# Thick-target backscattering spectrum for constant stopping

A proton beam of energy $E_0$ enters a thick target made of one isotope. If the stopping power $S$ is constant and the scattering cross section varies as $E^{-2}$, the spectrum of backscattered protons has the closed form

$$\frac{Y(E_1)}{Y(KE_0)}=\left[\frac{(K+b)E_0}{E_1+bE_0}\right]^2,\qquad b=\frac{\cos\theta_1}{\cos\theta_2},\qquad 0<E_1<KE_0 .$$

Here $E_1$ is the detected energy and $K$ is the kinematic factor. The denominator shrinks as $E_1$ falls, so the spectrum rises from its high-energy edge towards low detected energy. This page derives the formula twice, by counting protons slice by slice and by a symmetry argument, and then applies it to 1 MeV protons in a germanium model target.

## Conventions and premises

| Symbol | Meaning |
|---|---|
| $x$ | depth below the surface, measured along the normal |
| $\theta_1$ | angle between the incoming beam and the inward normal |
| $\theta_2$ | angle between the direction to the detector and the outward normal |
| $\theta$ | laboratory scattering angle |
| $E$ | proton energy just before the backscattering collision |
| $S$ | energy lost per unit path length, a positive number |
| $N$ | target atoms per unit volume |
| $\sigma(E)$ | differential cross section at the angle $\theta$ |
| $Y(E_1)$ | mean number of detected protons per unit detected energy |

Both $\theta_1$ and $\theta_2$ are acute. The value $Y(KE_0)$ means the limit of $Y$ as $E_1$ approaches $KE_0$ from below, because there are no counts above that energy.

The following premises hold throughout:

1. The target is homogeneous, flat and thick enough to supply all counts in the energy range considered.
2. Each detected proton has made one large-angle collision. Its paths before and after that collision are straight.
3. The number of beam protons does not fall noticeably with depth: it is set constant.
4. Energy loss is continuous, without straggling, and $S$ has the same value at all proton energies on both paths.
5. The detector covers a small solid angle $\Omega$, counts every proton that reaches it and has perfect energy resolution.
6. The collision is elastic and non-relativistic, with a target atom initially at rest.
7. The interaction is an unscreened Coulomb repulsion. Rutherford's law then gives $\sigma(E)\propto E^{-2}$ at fixed $\theta$.

### The kinematic factor

The factor $K$ is the ratio of the proton energy just after the collision to that just before it. Let $M_1$ be the proton mass, $M_2$ the target mass and $\mu=M_1/M_2<1$. Let $r$ be the ratio of the final to the initial proton momentum, so that $K=r^2$.

Momentum conservation gives the recoiling atom a squared momentum proportional to $1-2r\cos\theta+r^2$. Energy conservation, divided by the initial proton energy, then reads

$$1=r^2+\mu\left(1-2r\cos\theta+r^2\right).$$

Collecting powers of $r$ gives

$$(1+\mu)r^2-2\mu r\cos\theta-(1-\mu)=0 .$$

The product of the two roots is negative, so there is one positive root. It gives

$$K=\left[\frac{\mu\cos\theta+\sqrt{1-\mu^2\sin^2\theta}}{1+\mu}\right]^2 .$$

No energy appears on the right-hand side. At fixed scattering angle, $K$ is therefore the same at every depth.

## Derivation 1: counting slice by slice

This route follows protons to a definite depth, finds their detected energy, and converts counts per unit depth into counts per unit energy.

### Step 1: energy as a function of depth

The inward path to depth $x$ has length $x/\cos\theta_1$. The energy just before the collision is

$$E=E_0-\frac{Sx}{\cos\theta_1}.$$

The collision leaves the proton with energy $KE$. The outward path has length $x/\cos\theta_2$, so the detected energy is

$$E_1=KE-\frac{Sx}{\cos\theta_2}.$$

### Step 2: eliminate the depth

The first relation gives $Sx=(E_0-E)\cos\theta_1$. Put this into the second:

$$E_1=KE-b(E_0-E)=(K+b)E-bE_0 .$$

Solving for the energy before the collision gives

$$E=\frac{E_1+bE_0}{K+b}.$$

At $E_1=KE_0$ this returns $E=E_0$, as it must for scattering at the surface. At $E_1=0$ it returns $bE_0/(K+b)$, which is positive. The protons that form the spectrum therefore still have energy left when they collide.

### Step 3: counts from one slice

Let $Q$ be the number of incident protons. A slice between $x$ and $x+dx$ presents a path length $dx/\cos\theta_1$ to the beam, and hence $N\,dx/\cos\theta_1$ atoms per unit area normal to the beam. The mean number of detected protons from it is

$$dn=Q\Omega\,\sigma(E)\,\frac{N\,dx}{\cos\theta_1}.$$

### Step 4: width of the slice on the energy axis

Differentiate the detected energy with respect to depth, including the change of $E$:

$$\frac{dE_1}{dx}=-S\left(\frac{K}{\cos\theta_1}+\frac{1}{\cos\theta_2}\right)=-\frac{S(K+b)}{\cos\theta_1}.$$

The minus sign states that deeper slices appear at lower detected energy. The derivative is constant, so equal slices occupy equal energy intervals.

### Step 5: form the spectrum

Counts per unit energy are counts per unit depth divided by $|dE_1/dx|$:

$$Y(E_1)=\frac{Q\Omega N\,\sigma(E)}{S(K+b)}.$$

The factor $\cos\theta_1$ has cancelled. The remaining prefactor does not depend on $E_1$, so it cancels when the spectrum is divided by its edge height:

$$\frac{Y(E_1)}{Y(KE_0)}=\frac{\sigma(E)}{\sigma(E_0)}=\left(\frac{E_0}{E}\right)^2 .$$

Inserting $E$ from Step 2 gives

$$\boxed{\frac{Y(E_1)}{Y(KE_0)}=\left[\frac{(K+b)E_0}{E_1+bE_0}\right]^2 }$$

The rise thus has one cause within these premises: deeper collisions happen at lower energy, where the cross section is larger. The energy width of a slice contributes nothing to the shape.

## Derivation 2: removing a layer and rescaling

This route uses two symmetries of the target. It needs neither the number of atoms in a slice nor the derivative $dE_1/dx$.

Write $Y(E_1;E_0)$ for the spectrum obtained with beam energy $E_0$. The number of incident protons, the angles and the detector stay the same whenever $E_0$ is changed.

### Step 1: remove a surface layer

Choose a detected energy $E_1<KE_0$. Imagine a plane at depth $t$, above the depth from which protons of detected energy $E_1$ come. Everything below this plane is again a homogeneous thick target.

The beam reaches the plane with energy

$$E_0'=E_0-\frac{St}{\cos\theta_1}.$$

A proton detected at $E_1$ must have crossed the plane on its way out with energy

$$E_1'=E_1+\frac{St}{\cos\theta_2}.$$

The layer shifts all outgoing energies by the same amount, so it does not change the width of an energy interval. It also leaves the number of protons unchanged. Hence

$$Y(E_1;E_0)=Y(E_1';E_0').$$

The two energies have changed, but one combination has not. Since $b/\cos\theta_1=1/\cos\theta_2$,

$$E_1'+bE_0'=E_1+bE_0 .$$

### Step 2: rescale all energies

Now compare beam energies $E_0$ and $\lambda E_0$, with $\lambda>0$. Pair each depth $x$ in the first case with the depth $\lambda x$ in the second.

- Energy losses are proportional to path length, so they are multiplied by $\lambda$.
- The factor $K$ is independent of energy, so energies after the collision and at the detector are also multiplied by $\lambda$.
- A slice becomes thicker by the factor $\lambda$, while its cross section is multiplied by $\lambda^{-2}$. Its number of counts is multiplied by $\lambda^{-1}$.
- These counts spread over an energy interval that is wider by the factor $\lambda$.

Counts per unit energy are therefore multiplied by $\lambda^{-2}$:

$$Y(\lambda E_1;\lambda E_0)=\lambda^{-2}\,Y(E_1;E_0).$$

### Step 3: combine the two symmetries

After removal of the layer the beam energy is $E_0'$. Rescale by $\lambda=E_0/E_0'$ to restore the original beam energy:

$$Y(E_1;E_0)=Y(E_1';E_0')=\left(\frac{E_0}{E_0'}\right)^2 Y\!\left(\frac{E_0E_1'}{E_0'};E_0\right).$$

Let $t$ grow. Then $E_1'$ rises and $E_0'$ falls, so the first argument on the right rises. It approaches the edge $KE_0$ when $E_1'$ approaches $KE_0'$. Call the beam energy at the plane in this limit $E_*$. The conserved combination fixes it:

$$KE_*+bE_*=E_1+bE_0,\qquad E_*=\frac{E_1+bE_0}{K+b}.$$

The left-hand side $Y(E_1;E_0)$ does not depend on $t$. Taking the limit on the right gives

$$Y(E_1;E_0)=\left(\frac{E_0}{E_*}\right)^2Y(KE_0;E_0)
=\left[\frac{(K+b)E_0}{E_1+bE_0}\right]^2Y(KE_0;E_0).$$

This is the same closed spectrum. In the language of this route, every point of the spectrum is the surface edge of a deeper target struck by a slower beam.

## What each route assumes

Both routes use premises 1 to 7, but the premises enter at different places.

**Derivation 1** uses constant $S$ to make both energy losses linear in depth. It uses homogeneity to give every slice the same atomic density. It needs the explicit slice count and a one-to-one relation between depth and detected energy, which Step 4 supplies. The $E^{-2}$ law enters in the last line. Before that line, the result

$$\frac{Y(E_1)}{Y(KE_0)}=\frac{\sigma\!\left(\dfrac{E_1+bE_0}{K+b}\right)}{\sigma(E_0)}$$

holds for any positive $\sigma(E)$. This route also gives the absolute height.

**Derivation 2** uses homogeneity and thickness to identify the material below a plane with a fresh target. It uses constant $S$ twice: the removed layer must shift all outgoing energies equally, and the rescaled beam must have the same stopping power. The $E^{-2}$ law and the energy independence of $K$ enter through the rescaling. This route gives the ratio of heights but not the absolute height.

The distinction matters for a film of finite thickness. Removing a layer leaves a thinner film, so the first symmetry of Derivation 2 is not available as stated. Derivation 1 still applies to every slice that is present.

The condition of equal stopping on both paths can be relaxed. Let the stopping powers be constants $S_{\rm in}$ before and $S_{\rm out}$ after the collision. Eliminating $x$ as in Derivation 1 gives the same formula with

$$b=\frac{S_{\rm out}\cos\theta_1}{S_{\rm in}\cos\theta_2}.$$

The derivative $dE_1/dx$ remains constant, so the shape still comes from the cross section.

## Worked example: protons in germanium

Take 1 MeV protons and a single germanium isotope of mass 73.92 amu. The scattering angle is 165°. The target is a model with an assumed constant stopping power of 60 eV/nm. The spectral ratio does not contain this value; the depths do.

The kinematic factor is 0.9478, which places the surface edge at 0.9478 MeV. Consider two target orientations at this same scattering angle:

- **Normal incidence:** $\theta_1=$ 0° and $\theta_2=$ 15°, giving $b=$ 1.04.
- **Tilted target:** $\theta_1=$ 60° and $\theta_2=$ 45°, giving $b=$ 0.707. The source and detector directions lie in one plane with the normal and on the same side of it.

For normal incidence the formulas give:

| $E_1$ (MeV) | $E$ before collision (MeV) | Depth (µm) | $Y(E_1)/Y(KE_0)$ |
|---|---|---|---|
| 0.8 | 0.925 | 1.24 | 1.17 |
| 0.5 | 0.774 | 3.76 | 1.67 |
| 0.2 | 0.623 | 6.29 | 2.58 |

To trace the middle row by hand, first add $bE_0$ to the detected energy and divide by $K+b$. This gives the energy before the collision. Then square $E_0/E$ to obtain the height ratio. The detected energy itself must not be put into the cross section, because the proton has since lost energy in the collision and on the way out.

For the tilted target, the ratios at the same three detected energies are 1.21, 1.88 and 3.33. They are larger than in the table. The reason follows from differentiating $E/E_0$ at fixed $E_1$ and $K$:

$$\frac{\partial}{\partial b}\left(\frac{E}{E_0}\right)=\frac{K-E_1/E_0}{(K+b)^2}>0\qquad(E_1<KE_0).$$

A smaller $b$ means a lower collision energy at a given detected energy, and hence a larger cross section.

How strongly does tilting the target change the rise of the spectrum towards low detected energy? The height ratio is plotted for both orientations up to the surface edge, with the beam energy fixed at 1 MeV and the scattering angle at 165°. Both curves start from 1 at the edge and separate as $E_1$ falls, reaching 3.67 for normal incidence and 5.48 for the tilted target in the limit of zero detected energy.

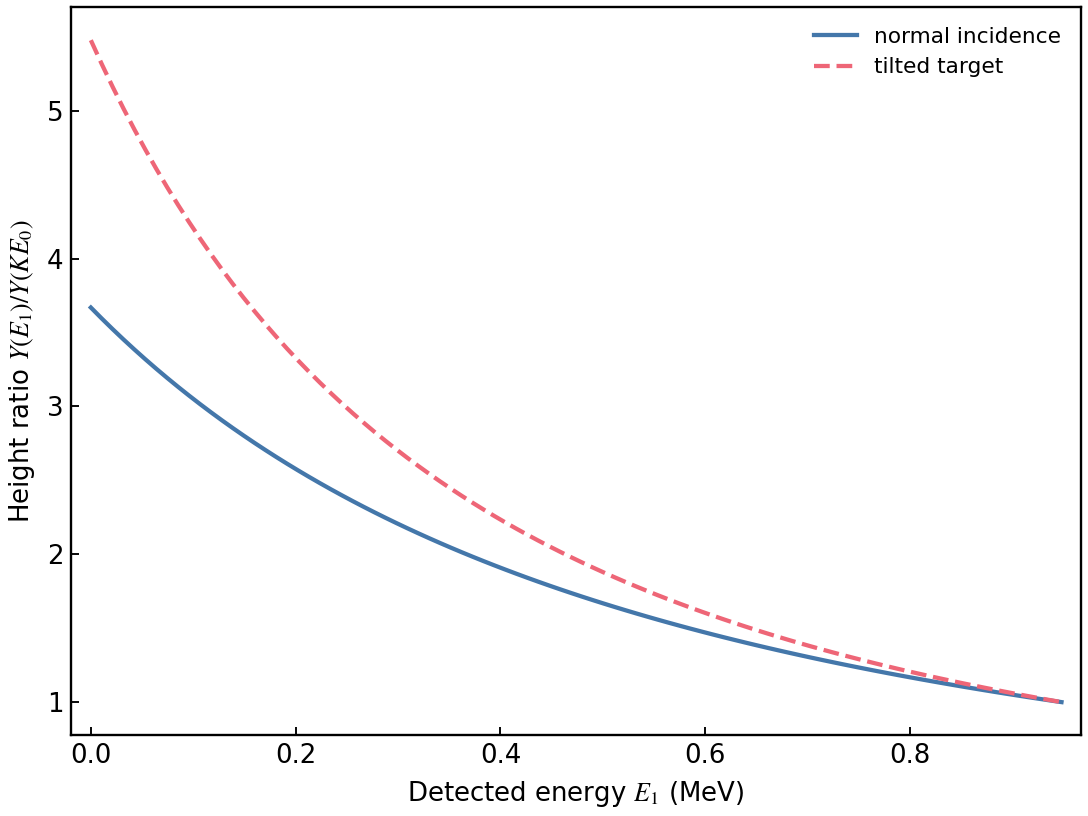

## Consequences and checks

### Limits and edge slope

At the surface edge the ratio equals 1. As $E_1$ tends to zero, it tends to the finite value

$$\left(1+\frac{K}{b}\right)^2 .$$

For normal incidence in the model this limit is 3.67. The relative slope at the edge is

$$\left.\frac{d\ln Y}{dE_1}\right|_{KE_0}=-\frac{2}{(K+b)E_0}.$$

Its negative sign confirms the rise towards low energy.

### A straight-line plot

Taking the inverse square root of the spectrum gives

$$\sqrt{\frac{Y(KE_0)}{Y(E_1)}}=\frac{E_1+bE_0}{(K+b)E_0}.$$

Plotted against $E_1$, this is a straight line of slope $1/[(K+b)E_0]$. Its extension crosses zero at $E_1=-bE_0$, which is −1.04 MeV for normal incidence. That point lies outside the spectrum and serves as a geometrical check on $b$.

### Counts above a chosen energy

Integrating the spectrum from $E_1$ to the edge gives

$$\int_{E_1}^{KE_0}\frac{Y(\varepsilon)}{Y(KE_0)}\,d\varepsilon
=\frac{(K+b)E_0\,(KE_0-E_1)}{E_1+bE_0}.$$

The same number must follow from adding the slices in depth. Since each slice has $d\varepsilon=-(K+b)S\,dx/\cos\theta_1$, the depth integral is

$$\frac{(K+b)S}{\cos\theta_1}\int_0^{x(E_1)}\frac{E_0^2\,dx}{(E_0-Sx/\cos\theta_1)^2}.$$

Evaluating it gives the same expression. This checks the conversion from depth to energy as well as the exponent.

### Exercise: a film of finite thickness

**Question.** A film of the same model material is 2 µm thick and is measured at normal incidence. Where is the low-energy edge of the film signal, and how high is the spectrum just above it relative to the surface edge?

**Solution.** Set $x=t$ in Step 1 of Derivation 1. The low-energy edge is at

$$E_{\rm b}=KE_0-St\left(\frac{K}{\cos\theta_1}+\frac{1}{\cos\theta_2}\right),$$

which gives 0.710 MeV. The proton energy just before a collision at the back of the film is $E_0-St/\cos\theta_1$. The height ratio is therefore

$$\frac{Y(E_{\rm b})}{Y(KE_0)}=\left(1-\frac{St}{E_0\cos\theta_1}\right)^{-2},$$

or 1.29 in this model. Neither $K$ nor $\theta_2$ appears in this ratio: they determine where the back edge is detected, while the inward energy loss determines its relative height.